Office hours: three forms of the dipole photoionisation cross section

Problem 1. The golden rule

Lecturer: An electron of charge −e and mass m is bound to a fixed centre. Light with the uniform vector potential A(t) = n A₀ cos ωt acts on it, where n is a real unit vector. Treat the light to first order and the electron as nonrelativistic, and leave spin out. Find the cross section σ, defined as the ionisation rate divided by the photon flux.

Solution

Lecturer: The coupling is (e/m) A·p. Its part in exp(−iωt) absorbs a photon, with the operator (eA₀/2m) n·p. I normalise the final states in energy, ⟨E,a|E′,b⟩ = δ(E−E′) δ_ab. The golden rule then reads

rate = (2π/ħ) (eA₀/2m)² Σ_f |⟨f|n·p|i⟩|².

Student: You dropped the density of states.

Lecturer: It sits in the normalisation. The sum over final states contains ∫dE δ(E − E_i − ħω) = 1, so what remains is a sum over the other labels a at E_f = E_i + ħω.

Student: And the flux?

Lecturer: The electric field has amplitude ωA₀, so the mean intensity is ε₀cω²A₀²/2. Division by ħω gives the flux ε₀cωA₀²/(2ħ). With α = e²/(4πε₀ħc), the ratio is

σ = [4π²αħ/(m²ω)] Σ_f |⟨f|n·p|i⟩|².

This is the velocity form.

Problem 2. From p to r and to the force

Student: I was told the formula contains r, not p. One of you must be wrong.

Lecturer: Then settle it. Let i and f be eigenstates of the same H = p²/2m + V(r), with V local. Express ⟨f|p|i⟩ and ⟨f|∇V|i⟩ through ⟨f|r|i⟩.

Solution

Lecturer: A local V commutes with r, so [r,H] = iħp/m. Take the matrix element. H gives E_i on the right and E_f on the left:

(E_i − E_f)⟨f|r|i⟩ = (iħ/m)⟨f|p|i⟩, hence ⟨f|p|i⟩ = imω⟨f|r|i⟩.

Next, [p,H] = −iħ∇V gives −ħω⟨f|p|i⟩ = −iħ⟨f|∇V|i⟩. Therefore

⟨f|∇V|i⟩ = −iω⟨f|p|i⟩ = mω²⟨f|r|i⟩.

Student: Not so fast. The state f cannot be normalised to one. Who allows H to act to the left?

Lecturer: Moving H to the left leaves surface terms, and they have to vanish. Far out, an exponentially decaying i removes them. At a Coulomb centre, take i = 1s and f a p wave. On a small sphere of radius R, f and its radial derivative are bounded, and so are those of r|i⟩ and p|i⟩. The area factor R² sends the term to zero.

Student: And if V is nonlocal?

Lecturer: Then [r,V] need not vanish, and ⟨f|[r,V]|i⟩ joins the first relation. For local V we insert the two relations into Problem 1:

length: σ = 4π²αħω Σ_f |⟨f|n·r|i⟩|²
velocity: σ = [4π²αħ/(m²ω)] Σ_f |⟨f|n·p|i⟩|²
acceleration: σ = [4π²αħ/(m²ω³)] Σ_f |⟨f|n·∇V|i⟩|²

Problem 3. What each form weighs

Student: If they are equal, they are one formula written three times.

Lecturer: The integrals are equal, the integrands are not. Show this for hydrogen 1s. Use atomic units, ħ = m = e = 4πε₀ = 1, with lengths in a₀ and V = −1/r.

Solution

Lecturer: Put n along z. The initial state is exp(−r)/√π, with radial function u_i = 2r exp(−r). The three operators act on it as follows:

z gives r cos θ times 1s.
p_z = −i∂/∂z gives i cos θ times 1s.
∂V/∂z gives (cos θ/r²) times 1s.

Since cos θ Y₀₀ = Y₁₀/√3, the final state must be a p wave, (u/r)Y₁₀. Define J_n = ∫₀^∞ u rⁿ u_i dr. The matrix elements are J₁/√3, iJ₀/√3 and J₋₂/√3. Problem 2 now says

J₀ = ωJ₁ and J₋₂ = ω²J₁,

and the cross section in units of a₀² is

σ = (4π²α/3) ωJ₁² = (4π²α/3) J₀²/ω = (4π²α/3) J₋₂²/ω³.

The common product u u_i is multiplied by r, by 1 and by 1/r². Relative to the velocity form, the length form raises the weight of large r and the acceleration form that of small r.

Problem 4. A final state that breaks the premise

Student: Then I may take any convenient final state and choose the form I like.

Lecturer: Try it. Replace the p wave by a free one, u = √(2k/π) r j₁(kr), which ignores the nucleus. Keep ω = (1+k²)/2, because the 1s energy is −1/2 and the electron leaves with k²/2. Compare the three cross sections.

Solution

Student: I need integrals of j₁ with exp(−r). I start from S(s) = ∫₀^∞ exp(−sr) j₁(kr) dr. Since j₁(kr) = −(1/k) d j₀(kr)/dr and ∫₀^∞ exp(−sr) j₀(kr) dr = arctan(k/s)/k, integration by parts gives

S(s) = (1/k)[1 − (s/k) arctan(k/s)].

Each derivative −d/ds brings down one factor r. Up to a common constant,

J₋₂ → S(1) = (1/k)[1 − arctan(k)/k]
J₀ → S″(1) = 2k/(1+k²)²
J₁ → −S‴(1) = 8k/(1+k²)³.

So ωJ₁/J₀ = 2. That should have been 1!

Lecturer: The length cross section is therefore 4 times the velocity one, at every k. And the acceleration form?

Student: σ_acc/σ_vel = {(1+k²)[1 − arctan(k)/k]/k²}². At a photon energy of 20 eV, k = 0.686/a₀ and this ratio is 0.149.

Lecturer: The free wave is an eigenstate of p²/2m, not of H, so the step E_f⟨f| in Problem 2 was not available. The three answers differ because a premise failed.

Problem 5. Hydrogen 1s with Coulomb functions

Lecturer: Now use the p wave of the full H. Prove the equalities directly, find σ in closed form and evaluate it at a photon energy of 20 eV.

Solution

Lecturer: The regular solution of −u″/2 + (1/r² − 1/r)u = (k²/2)u is

u = N r² w(r), w = exp(−ikr) M(2+i/k, 4, 2ikr),

with Kummer's function M. Energy normalisation requires the amplitude √(2/(πk)) at large r. There the large-argument form of M gives u the amplitude 3N exp(−π/2k)/(k²|Γ(2+i/k)|). With |Γ(2+i/k)|² = (1+1/k²)(π/k)/sinh(π/k) this fixes

N² = (4/9)(1+k²)/[1 − exp(−2π/k)].

Student: Now you will reach for a computer.

Lecturer: Not yet. Let K(s) = ∫₀^∞ r³ exp(−sr) w dr. For large s, integrate the series of M term by term. The parameter 4 cancels and a binomial series is left:

K(s) = 6 (s+ik)^(−2+i/k) (s−ik)^(−2−i/k) = 6G(s)/(s²+k²)², G(s) = exp[−(2/k) arctan(k/s)].

Student: Your series needs 2k < √(s²+k²). At s = 1 and our k it diverges.

Lecturer: The series does, as 2k = 1.37 exceeds √(1+k²) = 1.21. But the integral and the closed form are both analytic for s > 0, so they agree down to s = 1. Now J₀ = 2NK(1) and J₁ = −2NK′(1). From G′ = 2G/(s²+k²) we get K′/K = (2−4s)/(s²+k²), which is −2/(1+k²) = −1/ω at s = 1. Hence J₀ = ωJ₁.

Student: The acceleration form has two powers of r fewer than the velocity form. Differentiation will not reach it.

Lecturer: Integration will. We need B(s) = ∫₀^∞ r exp(−sr) w dr, which obeys B″ = K and vanishes as s → ∞. The function

B(s) = 3[(s+1)G(s) − (s−1)]/[2(1+k²)]

does both, and two such functions could differ by a linear function that vanishes at infinity, which is zero. So B(1) = 3G(1)/(1+k²) = ωK(1), and J₋₂ = 2NB(1) = ωJ₀ = ω²J₁.

Student: Fine. And σ?

Lecturer: Insert J₀ = 12N G(1)/(1+k²)² into the velocity form and restore a₀:

σ = (2⁹π²/3) α a₀² (1+k²)⁻⁴ exp[−4 arctan(k)/k] / [1 − exp(−2π/k)].

At 20 eV the electron leaves with 6.39 eV, and ω = 0.735 in atomic units. Numerical integration of the three integrands gives:

length: J₁ = 1.06, integrand peaks at r = 2.00 a₀, σ = 2.21 × 10⁻¹⁸ cm²
velocity: J₀ = 0.778, integrand peaks at r = 1.63 a₀, σ = 2.21 × 10⁻¹⁸ cm²
acceleration: J₋₂ = 0.571, integrand peaks at r = 0.625 a₀, σ = 2.21 × 10⁻¹⁸ cm²

The closed form gives σ = 2.21 × 10⁻¹⁸ cm², or 0.0790 a₀².

The peak moves outward from the acceleration form through the velocity form to the length form. The curves show the integrands u u_i/r², ωu u_i and ω²r u u_i for the Coulomb p wave at a photon energy of 20 eV. With these factors of ω all three have the same integral over r, J₋₂ = 0.571, although they collect it at different distances from the nucleus.

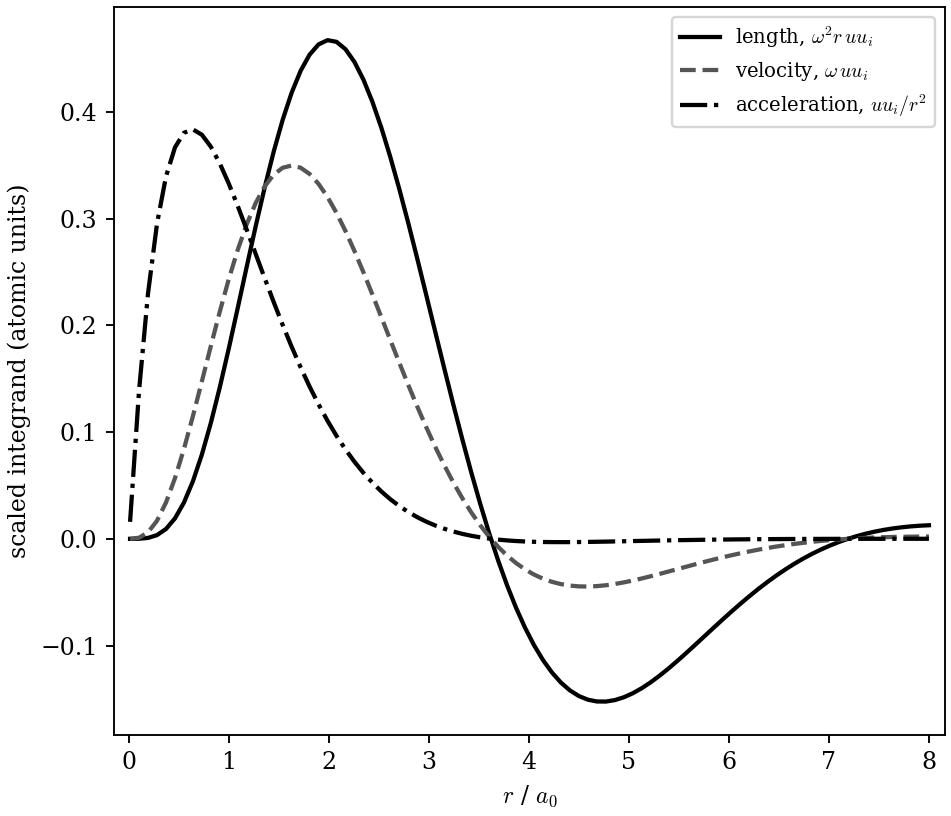

Student: So whenever the three forms agree, my wave function is right?

Lecturer: Multiply u by 2. All three cross sections grow by a factor 4 and still agree. Agreement is required of eigenstates of one local H, but it does not test the normalisation. That has to be fixed separately, as we did with N.